# Depletion law of a cylindrical pinned photodiode

## Question

I am modelling the storage node of a pixel as an n-type silicon pillar with a p+ layer all around its sidewall. The sidewall is grounded. As electrons are removed from the pillar, the depletion region grows inward and leaves a neutral core of radius $r$.

For a flat junction I would use the square-root law for the depletion width, but here the depleted region is a cylindrical shell. How are the core voltage $V$ and the core radius $r$ related? What is the capacitance per unit length, and what happens to it when the core disappears? My pillar has a radius of 200 nm and a donor density of 10¹⁷ cm⁻³.

## Answer

With $R$ the pillar radius, $N_d$ the donor density, $\varepsilon$ the permittivity and $V_{bi}$ the built-in voltage, the two results are

$$
V+V_{bi}=\frac{qN_d}{4\varepsilon}\left[R^2-r^2-2r^2\ln\frac{R}{r}\right],
\qquad
C'=\frac{2\pi\varepsilon}{\ln(R/r)} .
$$

The core disappears at a finite voltage, and $C'$ goes to zero logarithmically there. The derivation uses Gauss's law and one integration.

### Premises and conventions

1. The pillar is uniform along its axis and around it, so every quantity depends on the distance $\rho$ from the axis alone. End effects are left out.
2. The donors are uniform and fully ionised. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.
3. The depletion approximation holds: for $\rho<r$ the electron density equals $N_d$ and the net charge is zero; for $r<\rho<R$ there are no mobile carriers and the charge density is $+qN_d$, with $q>0$ the elementary charge.
4. The p+ sidewall is an equipotential beginning at $\rho=R$. Its balancing negative charge is a sheet at that radius, so no voltage drops inside the p+ layer.
5. $V$ is the voltage of the core relative to the grounded sidewall, measured between the electron quasi-Fermi level in the core and the Fermi level in the sidewall. Positive $V$ is reverse bias.

The electrostatic potential $\phi$ differs from the voltage $V$ by a constant. At fixed temperature, the electron density fixes the distance between the band edge and the electron quasi-Fermi level. The core density stays at $N_d$, so this distance does not change with $V$. The corresponding distance in the sidewall is fixed too. The electrostatic drop across the shell is therefore

$$
\Psi\equiv\phi(r)-\phi(R)=V+V_{bi},
$$

where $V_{bi}$ is the drop at $V=0$.

### Step 1: the field in the depleted shell

Take a coaxial cylinder of radius $\rho$ and unit length, with $r<\rho<R$. The neutral core contributes no charge, so the enclosed charge is

$$
\int_r^\rho qN_d\,2\pi\rho'\,d\rho'=\pi qN_d(\rho^2-r^2).
$$

By symmetry the field is radial, and the flux through the curved surface is $2\pi\rho\,E(\rho)$. Gauss's law gives

$$
2\pi\rho\,\varepsilon E(\rho)=\pi qN_d(\rho^2-r^2)
\quad\Longrightarrow\quad
E(\rho)=\frac{qN_d}{2\varepsilon}\left(\rho-\frac{r^2}{\rho}\right).
$$

The field is zero at $\rho=r$, which matches the field-free core. It points outward in the shell, so the core is at a higher potential than the sidewall.

### Step 2: the depletion law

Since $E=-d\phi/d\rho$, the potential drop is the integral of the field:

$$
\begin{aligned}
\Psi&=\int_r^R E(\rho)\,d\rho
=\frac{qN_d}{2\varepsilon}\left[\frac{\rho^2}{2}-r^2\ln\rho\right]_r^R\\
&=\frac{qN_d}{2\varepsilon}\left[\frac{R^2-r^2}{2}-r^2\ln\frac{R}{r}\right].
\end{aligned}
$$

Taking out the factor $1/2$ and inserting $\Psi=V+V_{bi}$ gives

$$
\boxed{\,V+V_{bi}=\frac{qN_d}{4\varepsilon}\left[R^2-r^2-2r^2\ln\frac{R}{r}\right]\,}
$$

With $\phi(R)=0$, the same integration from $\rho$ to $R$ gives the full profile in the shell,

$$
\phi(\rho)=\frac{qN_d}{4\varepsilon}\left[R^2-\rho^2-2r^2\ln\frac{R}{\rho}\right].
$$

Differentiation confirms Poisson's equation. The term in $\rho^2$ gives $\rho^{-1}(\rho\phi')'=-qN_d/\varepsilon$, while the logarithm gives zero.

### Step 3: one core radius for each voltage

Two dimensionless variables shorten the law. Let

$$
u=\frac{r^2}{R^2},\qquad
\Psi_0=\frac{qN_dR^2}{4\varepsilon},\qquad
s=\frac{V+V_{bi}}{\Psi_0}.
$$

Here $u$ is the fraction of the cross-section that is still neutral. Because $2\ln(R/r)=-\ln u$, the depletion law becomes

$$
s=1-u+u\ln u .
$$

Its derivative is $ds/du=\ln u$, which is negative for $0<u<1$. At $u=1$ we have $s=0$, and as $u\to0$ we have $s\to1$, since $u\ln u\to0$. Each $s$ between 0 and 1 therefore belongs to one core radius, and a higher voltage means a smaller core.

The law can also be inverted explicitly. Write it as $1-s=u(1-\ln u)$ and set $w=\ln u-1$. Then $u=e^{w+1}$ and

$$
we^w=-\frac{1-s}{e}.
$$

Since $u<1$ requires $w<-1$, the solution is the lower real branch $W_{-1}$ of the Lambert function:

$$
\frac{r^2}{R^2}=\exp\left[1+W_{-1}\left(-\frac{1-s}{e}\right)\right].
$$

### Step 4: the pinch-off voltage

The core vanishes when $r\to0$, which means $s\to1$. The limiting core voltage is

$$
V_{pin}=\frac{qN_dR^2}{4\varepsilon}-V_{bi}.
$$

If $\Psi_0>V_{bi}$, this voltage is positive and the pillar still has a neutral core at $V=0$. If $\Psi_0<V_{bi}$, the built-in voltage alone is more than enough to deplete the pillar.

At pinch-off the profile is $\phi(\rho)=qN_d(R^2-\rho^2)/(4\varepsilon)$. Doping, radius and permittivity set its maximum on the axis.

### Step 5: the capacitance per unit length

The positive donor charge exposed per unit length is

$$
Q'=\pi qN_d(R^2-r^2).
$$

Removing electrons from the core increases $Q'$ and raises $V$. The differential capacitance per unit length is $C'=dQ'/dV$, and both quantities are known as functions of $r$. For the charge,

$$
\frac{dQ'}{dr}=-2\pi qN_d\,r .
$$

For the voltage, the product rule gives $\frac{d}{dr}\left[2r^2\ln(R/r)\right]=4r\ln(R/r)-2r$. Hence

$$
\frac{dV}{dr}=\frac{qN_d}{4\varepsilon}\left[-2r-4r\ln\frac{R}{r}+2r\right]
=-\frac{qN_d}{\varepsilon}\,r\ln\frac{R}{r}.
$$

The terms without a logarithm cancel. Dividing the two derivatives gives

$$
\boxed{\,C'=\frac{dQ'/dr}{dV/dr}=\frac{2\pi\varepsilon}{\ln(R/r)}\,}
$$

This is the capacitance of a coaxial capacitor with inner radius $r$ and outer radius $R$. The reason is visible in the increments. A small extra charge $dQ'$ appears at the core edge, and its counter-charge appears at the sidewall. The extra field between them is $dQ'/(2\pi\varepsilon\rho)$, which integrates to $dV=dQ'\ln(R/r)/(2\pi\varepsilon)$. The donor charge already in the shell does not change.

### Step 6: how the capacitance vanishes

As $r\to0$, $\ln(R/r)\to\infty$ and $C'\to0$. To express this in terms of voltage, define

$$
L=\ln\frac1u=2\ln\frac Rr,\qquad
\delta=1-s=\frac{V_{pin}-V}{\Psi_0}.
$$

Then $C'=4\pi\varepsilon/L$, and the depletion law reads $\delta=e^{-L}(1+L)$. Taking the logarithm,

$$
\ln\frac1\delta=L-\ln(1+L),
\qquad
\frac{\ln(1/\delta)}{L}=1-\frac{\ln(1+L)}{L}\to1 .
$$

The leading behaviour near pinch-off is therefore

$$
C'\simeq\frac{4\pi\varepsilon}{\ln\left[\Psi_0/(V_{pin}-V)\right]}
\qquad (V\to V_{pin}^-).
$$

Since $\ln(1/\delta)<L$, this leading form lies above the full $C'$ for $0<\delta<1$.

The slope follows from $ds/du=\ln u=-L$:

$$
\frac{dC'}{dV}=-\frac{4\pi\varepsilon}{\Psi_0\,uL^3}.
$$

With $u=e^{-L}$, the product $uL^3$ tends to zero as $L\to\infty$. The curve $C'(V)$ thus reaches zero with a vertical tangent.

### Step 7: the stored charge

The neutral core contains

$$
n'=\pi r^2N_d
$$

electrons per unit length. Since $Q'+qn'=\pi qN_dR^2$ is constant, $C'\,dV=dQ'=-q\,dn'$. Integrating up to pinch-off, where $n'=0$, gives

$$
qn'(V)=\int_V^{V_{pin}}C'(V_1)\,dV_1 .
$$

The slope found in Step 6 is negative throughout $0<u<1$, so $C'$ falls as $V$ rises. The product $C'(V)\,(V_{pin}-V)$ is therefore larger than the stored charge $qn'(V)$. A calculation with a constant capacitance taken at the starting voltage overestimates the charge.

### Check against the flat junction

Let the shell be thin, with $d=R-r\ll R$ and $t=d/R$. Then $u=(1-t)^2$, and expansion of the depletion law gives $s=2t^2$ to leading order. Thus

$$
V+V_{bi}\simeq 2t^2\,\frac{qN_dR^2}{4\varepsilon}=\frac{qN_dd^2}{2\varepsilon},
$$

which is the flat one-sided junction law.

The two geometries separate at pinch-off. Consider a slab of thickness $2R$ with the same doping and a grounded p+ layer on each face. At depletion depth $d$, the field rises linearly from zero at the neutral edge to $qN_dd/\varepsilon$ at the face. The drop is $qN_dd^2/(2\varepsilon)$, the exposed charge per face area is $qN_dd$, and their derivatives give a capacitance per face area of $\varepsilon/d$.

At $d=R$ the slab therefore has a drop of $qN_dR^2/(2\varepsilon)$, twice the value for the cylinder, and its capacitance is still $\varepsilon/R$. In the pillar, the inner electrode shrinks to a line, and this sends the capacitance to zero.

The relative core radius $r/R$ is varied in the plot of the drop $(V+V_{bi})/\Psi_0$ for the pillar and the slab, with the same fixed $R$, $N_d$ and $\varepsilon$; for the slab, $r=R-d$ is half the thickness of the neutral layer. The two curves merge near $r=R$, where the shell is thin. They separate as the core shrinks, and the slab needs twice the pillar's drop to deplete fully.

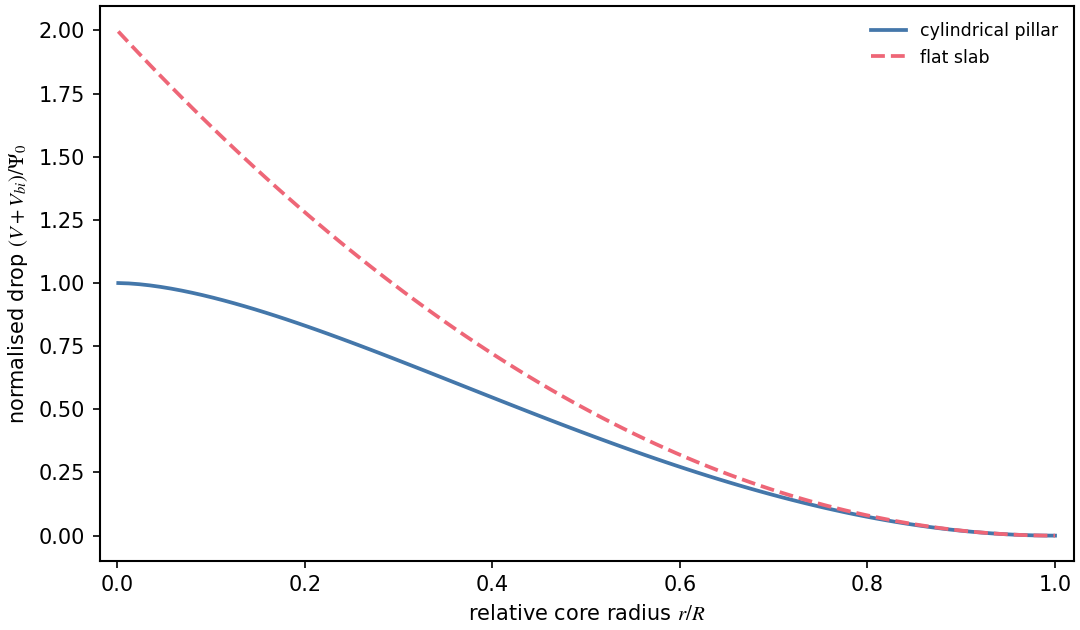

### Numbers for your pillar

Take $R$ = 200 nm and $N_d$ = 10¹⁷ cm⁻³ at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The sidewall doping is not specified, so I use an assumed built-in voltage of 0.95 V. The results that depend on it belong to this model pillar.

The total drop at pinch-off is

$\Psi_0=qN_dR^2/(4\varepsilon)$ = 1.55 V,

and the pinch-off voltage is

$V_{pin}=\Psi_0-V_{bi}$ = 0.597 V.

At $V=0$, the normalised drop is $s=V_{bi}/\Psi_0$ = 0.614. Solving $1-u+u\ln u=s$ gives $u$ = 0.125, so the core radius is $r=R\sqrt u$ = 70.8 nm. The same steps at one half and nine tenths of $V_{pin}$ complete the table.

| $V$ (V) | $r$ (nm) | $C'$ (F/m) | electrons per nm of length |
|---|---|---|---|
| 0 | 70.8 | 6.27 × 10⁻¹⁰ | 1.58 |
| 0.298 | 43.7 | 4.28 × 10⁻¹⁰ | 0.600 |
| 0.537 | 16.0 | 2.57 × 10⁻¹⁰ | 0.0800 |
| 0.597 (limit) | 0 | 0 | 0 |

If $V=0$ is taken as the full state, the pillar stores 1.58 electrons per nm of length between full and pinch-off. Using the constant capacitance $C'(0)$ over the same voltage range would give 2.33 electrons per nm, which is 1.48 times the charge that the depletion law gives.